# Néel–Brown escape rate of a uniaxial macrospin in an axial field

**Statement.** A single-domain magnet has volume $V$, saturation magnetisation $M_s$, uniaxial anisotropy constant $K>0$ and Gilbert damping $\alpha>0$. Its magnetisation starts along $+z$, on the easy axis. A field of magnitude $B$ points along $-z$, against the magnetisation. With

$$B_k=\frac{2K}{M_s},\qquad h=\frac{B}{B_k},\qquad \Delta=\frac{KV}{k_BT},$$

the escape rate for fixed $0\le h<1$ and $\Delta\to\infty$ is

$$\boxed{\;\Gamma(h)\simeq\frac{\alpha\gamma B_k}{1+\alpha^2}\sqrt{\frac{\Delta}{\pi}}\,(1-h^2)(1-h)\,e^{-\Delta(1-h)^2}\;}\tag{1}$$

The sign $\simeq$ means that the ratio of the two sides tends to 1.

**Conventions.** Fields are flux densities in tesla. The gyromagnetic ratio $\gamma=g\mu_B/\hbar$ is positive, in rad s⁻¹ T⁻¹. The unit vector $\mathbf m$ is the direction of the magnetisation, and $u=m_z=\cos\theta$. The constant $K$ collects every energy density quadratic in $m_z$, including the shape term. The escape rate is the inverse of the mean time in which $u$, started at $1$, first reaches a fixed point $b$ beyond the barrier.

**Premises.** The magnetisation stays uniform, the energy depends on $u$ alone, and thermal noise is white and isotropic.

The six problems below prove (1), find its first correction, and apply it to a model Co/Pt dot at $h=1/2$.

## Problem 1. The barrier

Show that the energy in units of $k_BT$ is

$$\varepsilon(u)=\Delta(1-u^2)+2\Delta hu,\tag{2}$$

and that the barrier seen from $u=1$ is $\Delta(1-h)^2$.

**Solution.** The anisotropy energy is $KV\sin^2\theta=KV(1-u^2)$. The Zeeman energy is $-M_sV\,\mathbf m\cdot\mathbf B=+M_sVBu$, because the field points along $-z$. Inserting $B=hB_k=2Kh/M_s$ turns it into $2KVhu$. Division by $k_BT$ gives (2).

The derivative is

$$\varepsilon'(u)=-2\Delta(u-h).$$

It vanishes at $u=h$, and $\varepsilon''=-2\Delta<0$ makes this point a maximum. At $u=1$ the slope is $-2\Delta(1-h)<0$, so the energy rises as $u$ decreases from $1$, and the starting direction is a minimum. The opposite direction $u=-1$ is the other minimum.

Completing the square gives

$$\varepsilon(u)=\Delta(1+h^2)-\Delta(u-h)^2.\tag{3}$$

Hence $\varepsilon(h)-\varepsilon(1)=\Delta(1-h)^2$. The barrier vanishes at $h=1$, where the field equals the anisotropy field.

## Problem 2. Drift and diffusion of $m_z$

Show that the probability density $P(u,t)$ obeys

$$\frac{\partial P}{\partial t}=D\frac{\partial}{\partial u}\left[(1-u^2)\left(\frac{\partial P}{\partial u}+\varepsilon'P\right)\right],\qquad D=\frac{\alpha\gamma B_k}{2\Delta(1+\alpha^2)}.\tag{4}$$

**Solution.** Without noise, the Landau–Lifshitz–Gilbert equation is

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B_{\rm eff}+\alpha\,\mathbf m\times\dot{\mathbf m}.$$

Take the cross product with $\mathbf m$ and use $\mathbf m\cdot\dot{\mathbf m}=0$. Eliminating $\mathbf m\times\dot{\mathbf m}$ gives

$$\dot{\mathbf m}=-\frac{\gamma}{1+\alpha^2}\left[\mathbf m\times\mathbf B_{\rm eff}+\alpha\,\mathbf m\times(\mathbf m\times\mathbf B_{\rm eff})\right].$$

The effective field lies along $z$, with component

$$B_z=-\frac{k_BT}{M_sV}\,\varepsilon'(u)=B_k(u-h).$$

The first term turns $\mathbf m$ about $z$ and leaves $u$ unchanged. The second term gives

$$\dot u=\frac{\alpha\gamma}{1+\alpha^2}(1-u^2)B_z.$$

Isotropic noise produces diffusion on the unit sphere with a constant coefficient $D$. For a density independent of the azimuth, the Laplacian on the sphere is $\partial_u(1-u^2)\partial_u$. The total probability current towards larger $u$ is therefore

$$J=\dot uP-D(1-u^2)\frac{\partial P}{\partial u}.$$

In thermal equilibrium $P\propto e^{-\varepsilon}$ and $J=0$. This requires $\dot u=-D(1-u^2)\varepsilon'$. Comparison with the drift found above yields

$$D=\frac{\alpha\gamma k_BT}{(1+\alpha^2)M_sV}.$$

Since $k_BT/(M_sV)=K/(M_s\Delta)=B_k/(2\Delta)$, this is the coefficient in (4). Conservation of probability, $\partial_tP=-\partial_uJ$, completes the proof.

## Problem 3. The mean first-passage time

Place an absorbing point at $b$, with $-1<b<h$. Show that the mean time $\tau$ from $u=1$ to $b$ satisfies

$$D\tau=\int_b^1\frac{e^{-\Delta(u-h)^2}}{1-u^2}\int_u^1e^{\Delta(v-h)^2}\,dv\,du.\tag{5}$$

**Solution.** Let $S(t,u)$ be the probability that a path started at $u$ has not reached $b$ by time $t$. As a function of its starting point it obeys the backward Kolmogorov equation $\partial_tS=L^\dagger S$, where $L^\dagger$ is the adjoint of the operator in (4). Two integrations by parts give

$$L^\dagger f=D\left\{[(1-u^2)f']'-(1-u^2)\varepsilon'f'\right\}=D\,e^{\varepsilon}\left[(1-u^2)e^{-\varepsilon}f'\right]'.$$

The mean first-passage time is $\tau(u)=\int_0^\infty S(t,u)\,dt$. Integrating the backward equation over time, with $S(0,u)=1$ and $S(\infty,u)=0$, gives $L^\dagger\tau=-1$, or

$$\left[(1-u^2)e^{-\varepsilon}\tau'\right]'=-\frac{e^{-\varepsilon}}{D}.$$

The slope $\tau'$ is finite at the pole $u=1$, so the bracket vanishes there. One integration from $u$ to $1$ gives

$$(1-u^2)e^{-\varepsilon(u)}\tau'(u)=\frac1D\int_u^1e^{-\varepsilon(v)}\,dv.$$

A second integration, from $b$ to $1$ with $\tau(b)=0$, gives

$$\tau=\frac1D\int_b^1\frac{e^{\varepsilon(u)}}{1-u^2}\int_u^1e^{-\varepsilon(v)}\,dv\,du.$$

Inserting (3) cancels the constant $\Delta(1+h^2)$ and leaves (5). No high-barrier approximation has been made so far.

## Problem 4. The high-barrier limit

Derive (1) from (5), and show that the first correction is

$$\tau=\frac{1}{\Gamma(h)}\left[1+\frac{c(h)}{\Delta}+O(\Delta^{-2})\right],\qquad c(h)=\frac{1+h+2h^2}{(1-h^2)^2},\tag{6}$$

where $\Gamma(h)$ denotes the right-hand side of (1).

**Solution.** *Which region counts.* The function $(v-h)^2$ is convex, so its largest value on $[u,1]$ lies at an end. The inner integral is thus at most $(1-u)$ times the larger of $e^{\Delta(u-h)^2}$ and $e^{\Delta(1-h)^2}$. Since $(1-u)/(1-u^2)=1/(1+u)$, the integrand over $u$ is at most

$$\frac{1}{1+b}\exp\left\{\Delta\max\left[0,\,(1-h)^2-(u-h)^2\right]\right\}.$$

Choose a fixed $\delta$ smaller than both $1-h$ and $h-b$. Outside $|u-h|<\delta$ the bound is smaller than $e^{\Delta(1-h)^2}$ by at least the factor $e^{-\Delta\delta^2}$, apart from the constant $1/(1+b)$. Those parts affect no power of $1/\Delta$, and the choice of $b$ drops out of (6).

*Inner integral.* For $|u-h|<\delta$ the integral is dominated by $v=1$. Put $v=1-x$:

$$(v-h)^2=(1-h)^2-2(1-h)x+x^2.$$

With $a=2\Delta(1-h)$, expand the factor $e^{\Delta x^2}=1+\Delta x^2+\dots$ and use $\int_0^\infty x^2e^{-ax}dx=2/a^3$. Watson's lemma gives

$$\int_u^1e^{\Delta(v-h)^2}dv=\frac{e^{\Delta(1-h)^2}}{2\Delta(1-h)}\left[1+\frac{1}{2\Delta(1-h)^2}+O(\Delta^{-2})\right].$$

The result does not depend on $u$ to any order in $1/\Delta$.

*Outer integral.* Let $q(u)=1/(1-u^2)$. Expand $q$ about $u=h$. The linear term integrates to zero over the symmetric interval, and the Gaussian has variance $1/(2\Delta)$:

$$\int q(u)e^{-\Delta(u-h)^2}du=\sqrt{\frac{\pi}{\Delta}}\;\frac{1}{1-h^2}\left[1+\frac{q''(h)}{4\Delta q(h)}+O(\Delta^{-2})\right].$$

Here $q''(h)/q(h)=(2+6h^2)/(1-h^2)^2$.

*Product.* The leading factors combine to

$$D\tau\simeq\sqrt{\frac{\pi}{\Delta}}\;\frac{e^{\Delta(1-h)^2}}{2\Delta(1-h)(1-h^2)}.$$

Inverting this and inserting $2\Delta D=\alpha\gamma B_k/(1+\alpha^2)$ gives (1). The two corrections add to

$$c(h)=\frac{1}{2(1-h)^2}+\frac{1+3h^2}{2(1-h^2)^2}=\frac{(1+h)^2+1+3h^2}{2(1-h^2)^2},$$

which simplifies to the coefficient in (6).

The factors of (1) now have an origin. The factor $1-h$ comes from the slope of the energy at the starting pole. The factor $1-h^2$ is the squared sine of the polar angle at the barrier, and $\sqrt{\Delta/\pi}$ comes from the barrier's curvature.

## Problem 5. The return rate and detailed balance

Find the rate from $u=-1$ back to $u=1$ in the same field. Show that the two rates agree with Boltzmann statistics, and find the probability of reversal after a time $t$.

**Solution.** Reflection $u\to-u$ exchanges the wells and changes the sign of $h$ in (2). The steps of Problem 4 hold for $-1<h<1$, so the return rate is $\Gamma(-h)$. From (1),

$$\frac{\Gamma(h)}{\Gamma(-h)}=\frac{1-h}{1+h}\,e^{4\Delta h}.\tag{7}$$

The Boltzmann weights of the wells follow from the linear slopes at the poles:

$$Z_+\simeq\frac{e^{-2\Delta h}}{2\Delta(1-h)},\qquad Z_-\simeq\frac{e^{2\Delta h}}{2\Delta(1+h)}.$$

Their ratio $Z_-/Z_+$ equals the right-hand side of (7). The populations $Z_\pm$ therefore make the flows in the two directions equal, as detailed balance requires.

Take as a further premise that transitions between the wells are memoryless, with these two rates. The probability $n$ of the original state then obeys

$$\dot n=-\Gamma(h)\,n+\Gamma(-h)(1-n),\qquad n(0)=1.$$

The probability of finding the magnetisation reversed is

$$1-n(t)=\frac{\Gamma(h)}{\Gamma(h)+\Gamma(-h)}\left\{1-e^{-[\Gamma(h)+\Gamma(-h)]t}\right\}.\tag{8}$$

## Problem 6. A Co/Pt dot under half its anisotropy field

A model Co/Pt dot is a cylinder at 300 K with its easy axis along the cylinder axis. Its parameters are assumed:

| Assumed quantity | Value |
|---|---|
| Diameter $d$ | 30 nm |
| Magnetic thickness | 1.5 nm |
| $M_s$ | 1000000 A/m |
| $K$ | 400000 J/m³ |
| $\alpha$ | 0.1 |
| $g$ | 2 |

The opposing field is half the anisotropy field. Find (a) the escape rate, (b) the correction to it, (c) the probability of reversal after 1 s, (d) the sensitivity to the field, and (e) the diameter that raises the mean waiting time to 1.0 × 10⁸ s.

**Solution.** **(a)** The anisotropy field is $B_k=$ 0.800 T, so the opposing field is 0.400 T. The volume is 1060 nm³, which gives $\Delta=$ 102.4. At $h=1/2$ the barrier falls to $\Delta/4=$ 25.6, in units of $k_BT$, and (1) becomes

$$\Gamma\left(\tfrac12\right)=\frac38\,\frac{\alpha\gamma B_k}{1+\alpha^2}\sqrt{\frac{\Delta}{\pi}}\;e^{-\Delta/4}.$$

The factor in front of the exponential is 2.98 × 10¹⁰ s⁻¹. The rate is 0.228 s⁻¹, and the mean waiting time is 4.39 s.

Without the field, (1) gives a mean waiting time of 3.71 × 10³³ s. The field raises the rate by the factor $\tfrac38e^{3\Delta/4}=$ 8.44 × 10³².

**(b)** At $h=1/2$ the coefficient in (6) is $c=32/9$, and the correction $c/\Delta$ is 3.47 %. Numerical integration of (5), with the absorbing point at $b=0$, gives a rate of 0.219 s⁻¹. The leading formula (1) lies above this value by 3.73 %.

**(c)** By (7), the return rate is smaller than the escape rate by the factor $3e^{-2\Delta}=$ 3.45 × 10⁻⁸⁹. Equation (8), with the leading rates, gives a reversal probability of 20.4 % after 1 s.

The reversal probability (8), with the leading rates, is plotted against the reduced field $h$ for three times $t$, with the temperature held at 300 K and the dot's parameters as in the table. Each curve rises from near zero to nearly full reversal within a narrow range of field. A longer time moves this rise to a lower field.

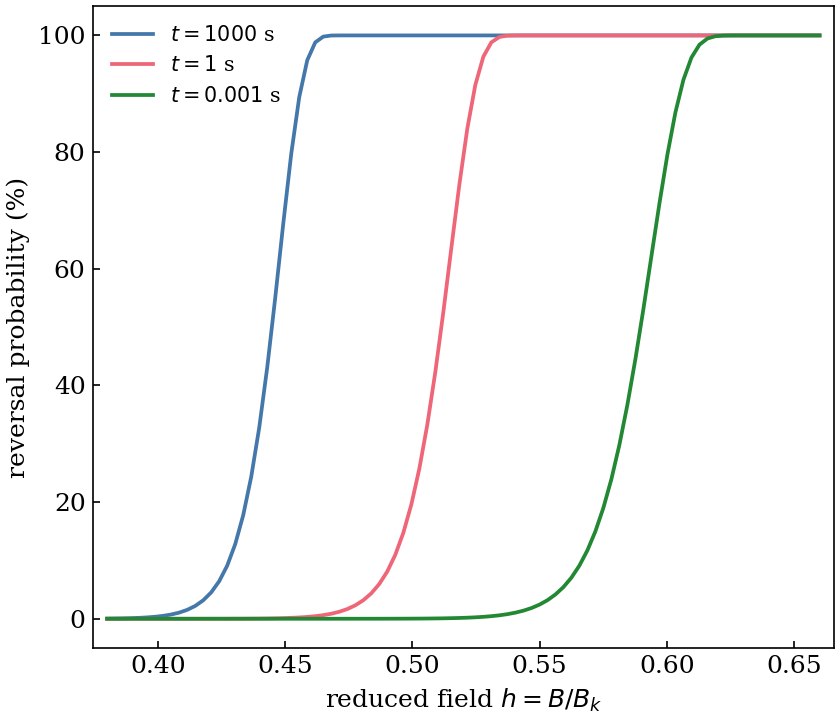

**(d)** The logarithmic derivative of (1) is

$$\frac{\partial\ln\Gamma}{\partial h}=2\Delta(1-h)-\frac{1+3h}{1-h^2}.$$

At $h=1/2$ this equals $\Delta-10/3=$ 99.1. Raising the field by 1 % of $B_k$ multiplies the rate by 2.66, as found by evaluating (1) at both fields.

**(e)** Hold the thickness, $K$, $M_s$, $\alpha$ and the temperature fixed. Then $B_k$ is unchanged and $\Delta\propto d^2$. The required value $\Delta_*$ solves

$$\frac{\Delta_*}{4}=\ln\left(\frac38\,\frac{\alpha\gamma B_k}{1+\alpha^2}\,t_*\right)+\frac12\ln\frac{\Delta_*}{\pi},$$

where $t_*$ is the required waiting time. The right-hand side minus the left-hand side decreases for $\Delta_*>2$, so there is a single root in the high-barrier range. It is $\Delta_*=$ 171, and the diameter is $d\sqrt{\Delta_*/\Delta}=$ 38.8 nm.

These values belong to the model dot with the assumed parameters.